# Transit time along a logarithmic-spiral groove

Slurry in a deep, narrow pad groove is flung outward by the rotation of the platen and held back by the two side walls. If the groove is kept full through its open top, slow flow takes the time

$$t=\frac{12\,\nu\,\ln(r_2/r_1)}{b^2\omega^2\cos^2 q}$$

to go from radius $r_1$ to radius $r_2$. Here $\nu$ is the kinematic viscosity, $b$ the groove width, $\omega$ the angular speed of the platen and $q$ the angle between the groove's tangent and the radius. A radial groove has $q=0$.

This page obtains the result from a model with one basis function across the groove and one coordinate along it. The model is solved for a radial groove, given numbers, and then compared with the spiral.

## Premises and conventions

- We work in the frame that turns with the platen. The rotation is steady, and its vector $\boldsymbol\Omega=\omega\hat{\mathbf z}$ points up.
- The slurry is a Newtonian liquid of constant density $\rho$ and constant viscosity.
- The walls are vertical and do not let the slurry slip. The depth $h$ is much larger than $b$, so drag from the floor and from the top is dropped. The radius is much larger than $b$ as well.
- The top is open, at the same pressure all along the groove. Slurry enters evenly through it and keeps the level at $h$.
- The flow is slow: the acceleration of the liquid relative to the platen is dropped against the centrifugal acceleration.
- The radii $r_1<r_2$ are two marks on a longer groove, so slurry already moves as it passes $r_1$.
- The transit time belongs to a marker that moves with the speed averaged over the groove's width.

For the radial groove, $s$ is the distance from the platen axis, $y$ runs across the groove from $-b/2$ to $b/2$, and $z$ is the height above the floor. The directions $s$, $y$, $z$ form a right-handed set.

## The model: one basis function

The centrifugal force per unit mass along the groove is $\omega^2 s$. Suppose for now that the pressure does not vary along the groove; the section on the full groove proves that this is consistent. The speed $u$ along the groove then obeys

$$\nu\,\frac{\partial^2u}{\partial y^2}+\omega^2 s=0,\qquad u(\pm b/2)=0 .$$

We allow a single shape across the width,

$$u(s,y)=U(s)\,\varphi(y),\qquad \varphi(y)=\frac32\left(1-\frac{4y^2}{b^2}\right).$$

The factor $3/2$ makes the average of $\varphi$ over the width equal to 1, so $U$ is the mean speed.

To find $U$, multiply the equation by $\varphi$ and integrate over the width. Integration by parts moves one derivative onto the second factor, and the wall terms vanish because $\varphi(\pm b/2)=0$:

$$\nu\,U\int_{-b/2}^{b/2}\varphi'^2\,dy=\omega^2 s\int_{-b/2}^{b/2}\varphi\,dy .$$

With $\varphi'=-12y/b^2$ the left integral is $12/b$. The right integral is $b$. Hence

$$U(s)=k\,s,\qquad k=\frac{b^2\omega^2}{12\,\nu}.$$

One basis function suffices here. Since $\varphi''=-12/b^2$ is constant, inserting the answer into the original equation gives

$$\nu\,k\,s\,\varphi''+\omega^2 s=-\omega^2 s+\omega^2 s=0$$

at every $y$. The projected solution therefore solves the full equation across the width.

### A different basis function

The factor 12 is a property of the parabola. Take instead the cosine $\varphi_c=(\pi/2)\cos(\pi y/b)$, which also has mean 1 and vanishes at the walls. Its integral is

$$\int_{-b/2}^{b/2}\varphi_c'^2\,dy=\frac{\pi^4}{8b},$$

so the 12 in $k$ is replaced by $\pi^4/8=$ 12.176. The cosine alone overestimates the transit time by 1.47 percent.

The error has this sign for any other trial shape. Write such a shape as $\varphi+\delta$, where $\delta$ has zero mean and vanishes at the walls. The cross term is

$$\int\varphi'\delta'\,dy=-\int\varphi''\delta\,dy=\frac{12}{b^2}\int\delta\,dy=0,$$

and what remains is $12/b+\int\delta'^2dy$, which exceeds $12/b$. A wrong shape gives too much drag and too long a time.

Adding the higher even cosines $\cos(n\pi y/b)$ with odd $n$ repairs the error. They are orthogonal, and so are their derivatives, so each contributes separately to the mean speed. In units of $\omega^2 s\,b^2/\nu$ the contributions add up to

$$\sum_{n\ \mathrm{odd}}\frac{8}{\pi^4n^4}=\frac1{12}.$$

The full series returns the value that the single parabola gave.

## Why the groove can stay full

The mean speed grows with $s$. More slurry therefore leaves a piece of groove at its outer end than enters at its inner end, and the difference has to come in through the top. Incompressibility requires a vertical velocity $v$ with $\partial u/\partial s+\partial v/\partial z=0$. With $v=0$ at the floor,

$$v(y,z)=-k\,z\,\varphi(y).$$

At the top its mean is $-kh$. The groove needs a volume $kh$ per unit time and unit area of opening. This rate is the same at every radius, in agreement with the even feed in the premises.

The vertical motion needs a pressure gradient of its own. With $g$ the acceleration of gravity, the vertical balance is

$$\frac1\rho\frac{\partial p}{\partial z}=-g+\nu\frac{\partial^2v}{\partial y^2}=-g+\omega^2z .$$

Integration down from the top, where $p=p_a$, gives

$$p=p_a+\rho g(h-z)-\frac{\rho\omega^2}{2}\left(h^2-z^2\right).$$

This pressure does not depend on $s$. The assumption made at the start is thus fulfilled: the feed alters the pressure with depth and leaves the drive along the groove as it was.

During one transit the feed supplies $kh\,t$ per unit area. As the next section shows, $kt=\ln(r_2/r_1)$, so the amount supplied equals $\ln(r_2/r_1)$ times the slurry that the groove holds.

## Closed form and numbers for the radial groove

The marker obeys $ds/dt=ks$. If it passes $r_1$ at time zero, then

$$s(t)=r_1e^{kt},\qquad t=\frac1k\ln\frac{r_2}{r_1}=\frac{12\,\nu}{b^2\omega^2}\ln\frac{r_2}{r_1}.$$

Take a platen at 30 rpm with a radial groove 0.5 mm wide, and follow the marker from 50 mm to 300 mm. The slurry is a model liquid with an assumed kinematic viscosity of 2 mm²/s.

| Quantity | Value |
|---|---|
| angular speed $\omega$ | 3.14 rad/s |
| rate $k$ | 0.103 s⁻¹ |
| mean speed at $r_1$ | 5.14 mm/s |
| mean speed at $r_2$ | 30.8 mm/s |
| $\ln(r_2/r_1)$ | 1.79 |
| transit time $t$ | 17.4 s |

The logarithm means that equal ratios of radius take equal times. Each doubling of the radius takes $\ln 2/k=$ 6.74 s, wherever on the groove it begins.

Slurry in the middle of the groove runs ahead of the marker. There $\varphi(0)=3/2$, so its radius grows at the rate $3k/2$ and it needs two thirds of the time, 11.6 s.

### Is this flow slow?

The solution itself supplies the test. A parcel keeps its $y$, and $u$ does not depend on $z$, so its acceleration along the groove is

$$u\,\frac{\partial u}{\partial s}=k^2s\,\varphi^2 .$$

It is largest in the middle, where $\varphi^2=9/4$. Divided by the drive $\omega^2s$, this gives

$$\frac94\left(\frac k\omega\right)^2=\frac94\left(\frac{b^2\omega}{12\,\nu}\right)^2 .$$

For the numbers above the ratio is 0.0024, at every radius. The dropped acceleration is below one hundredth of the drive.

## What the Coriolis force does

The Coriolis force per unit mass is $-2\boldsymbol\Omega\times\mathbf v$. It is perpendicular to the velocity $\mathbf v$ and does no work. The vertical part of $\mathbf v$ is parallel to $\boldsymbol\Omega$ and gives no force. The part along the groove gives a force $-2\omega u$ in the direction of $y$, straight at a wall.

The wall answers with pressure. Across the radial groove the balance reads

$$\frac1\rho\frac{\partial p}{\partial y}=\omega^2y-2\omega u .$$

Integrated over the width, the first term on the right cancels and the second leaves a pressure difference

$$p(-b/2)-p(b/2)=2\rho\,\omega\,b\,U .$$

With an assumed slurry density of 1000 kg/m³ this is 0.0969 Pa at $r_2$.

This cross pressure grows with $s$ because $U$ does, so it has a small gradient along the groove. The resulting force per unit mass is

$$2\omega k\,\Phi(y),\qquad \Phi(y)=\int_0^y\varphi\,dy' .$$

Its largest value, at a wall, is $\omega kb$. Relative to the drive this is $kb/(\omega s)$, which at $r_1$ equals 3.3 × 10⁻⁴. Moreover, $\Phi$ is odd in $y$. To first order it speeds up one half of the groove as much as it slows the other half, and the mean speed $U$ stays the same. The Coriolis force therefore drops out of the transit time at this order.

## Comparison with the general statement

A logarithmic spiral keeps the same angle $q$ to the radius everywhere. In polar coordinates, with $0<q<\pi/2$,

$$r(\theta)=r_1\exp\left(\frac{\theta}{\tan q}\right).$$

Let $s$ now be the length along the spiral measured from its centre. From $dr=\cos q\,ds$ it follows that $r=s\cos q$. Two things change compared with the radial groove:

1. The centrifugal force $\omega^2r$ points along the radius. Its part along the groove is $\omega^2r\cos q$.
2. The marker moves along the groove, and its radius grows at $\cos q$ times its speed.

Together they give

$$\frac{dr}{dt}=\cos q\;\frac{b^2}{12\,\nu}\,\omega^2r\cos q=k\cos^2q\;r ,$$

and integration from $r_1$ to $r_2$ yields the formula at the top of the page.

The link to the model is direct. Written in terms of $s$, the drive is $\omega^2\cos^2q\;s$. This is the drive of a radial groove on a platen that turns at $\omega\cos q$. Since $s_2/s_1=r_2/r_1$, the logarithm is the same too. The one-function model thus covers every spiral angle once $\omega$ is replaced by $\omega\cos q$ in the drive.

The part of the centrifugal force across the spiral, $\omega^2r\sin q$, is taken up by wall pressure. The change of this pressure along the groove gives a force of at most $b\sin q/(2r)$ times the drive, which the premise $b\ll r$ removes.

For the same width, speed, liquid and end radii as before:

| $q$ (degrees) | Groove length (mm) | Angle swept (degrees) | Transit time (s) |
|---|---|---|---|
| 0 | 250 | 0 | 17.4 |
| 30 | 289 | 59.3 | 23.2 |
| 45 | 354 | 103 | 34.9 |
| 60 | 500 | 178 | 69.7 |

The swept angle follows from the spiral's equation as $\tan q\,\ln(r_2/r_1)$. In the last row the groove is twice as long as the radial one and the transit takes four times as long. One factor of two comes from the length and the other from the weaker drive.

## The open top matters

Close the same groove with a flat lid, and let the pressures at $r_1$ and $r_2$ be equal. Nothing can enter between the two radii, so the mean speed must be the same all along the groove. A pressure gradient now evens out the drive:

$$U=\frac{b^2}{12\,\nu}\left(\omega^2\cos^2q\;s-\frac1\rho\frac{dp}{ds}\right).$$

Average this over the length from $s_1$ to $s_2$. The pressure term vanishes because the end pressures are equal, and the mean of $s$ is $(s_1+s_2)/2$. Dividing the length by $U$ gives

$$t_{\mathrm{lid}}=\frac{24\,\nu}{b^2\omega^2\cos^2q}\;\frac{r_2-r_1}{r_2+r_1}.$$

For the radial groove above this is 13.9 s, against 17.4 s with the open top.

The lidded groove is faster for every pair of radii. With $x=r_2/r_1$, the two times differ by a positive factor times

$$\ln x-\frac{2(x-1)}{x+1}.$$

This expression is zero at $x=1$, and its derivative $(x-1)^2/[x(x+1)^2]$ is positive for $x>1$. The logarithm in the transit time is thus the mark of a groove that is fed along its length.

The open groove takes longer than the lidded one, and the gap between their transit times widens as $r_2$ moves outward. Both curves are for a radial groove 0.5 mm wide with $r_1=$ 50 mm, at 30 rpm and a kinematic viscosity of 2 mm²/s. Close to $r_1$ they nearly coincide.

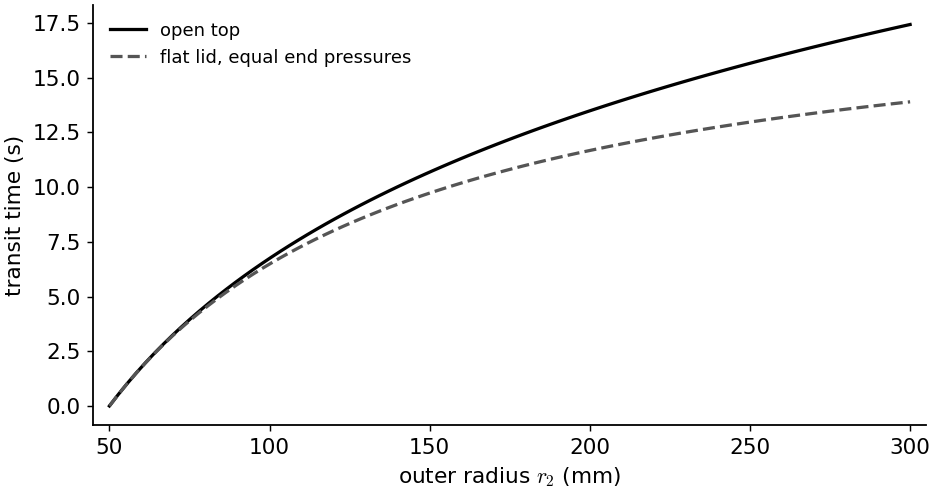

## Exercise

A spiral groove at 60 degrees is to have the same transit time as the radial groove, between the same radii and at the same platen speed. How wide must it be?

**Solution.** The time depends on width and angle through $b^2\cos^2q$. This product must keep its radial value, so the new width is $b/\cos q=$ 1 mm. The groove must still be much deeper than this new width. The slowness test has to be repeated as well: with the drive $\omega^2\cos^2q\;s$, the ratio of acceleration to drive is $(9/4)(k'/\omega\cos q)^2$, where $k'$ is the rate at which the radius grows. Equal transit times mean $k'=k$, and the ratio becomes 0.0096, four times that of the radial groove.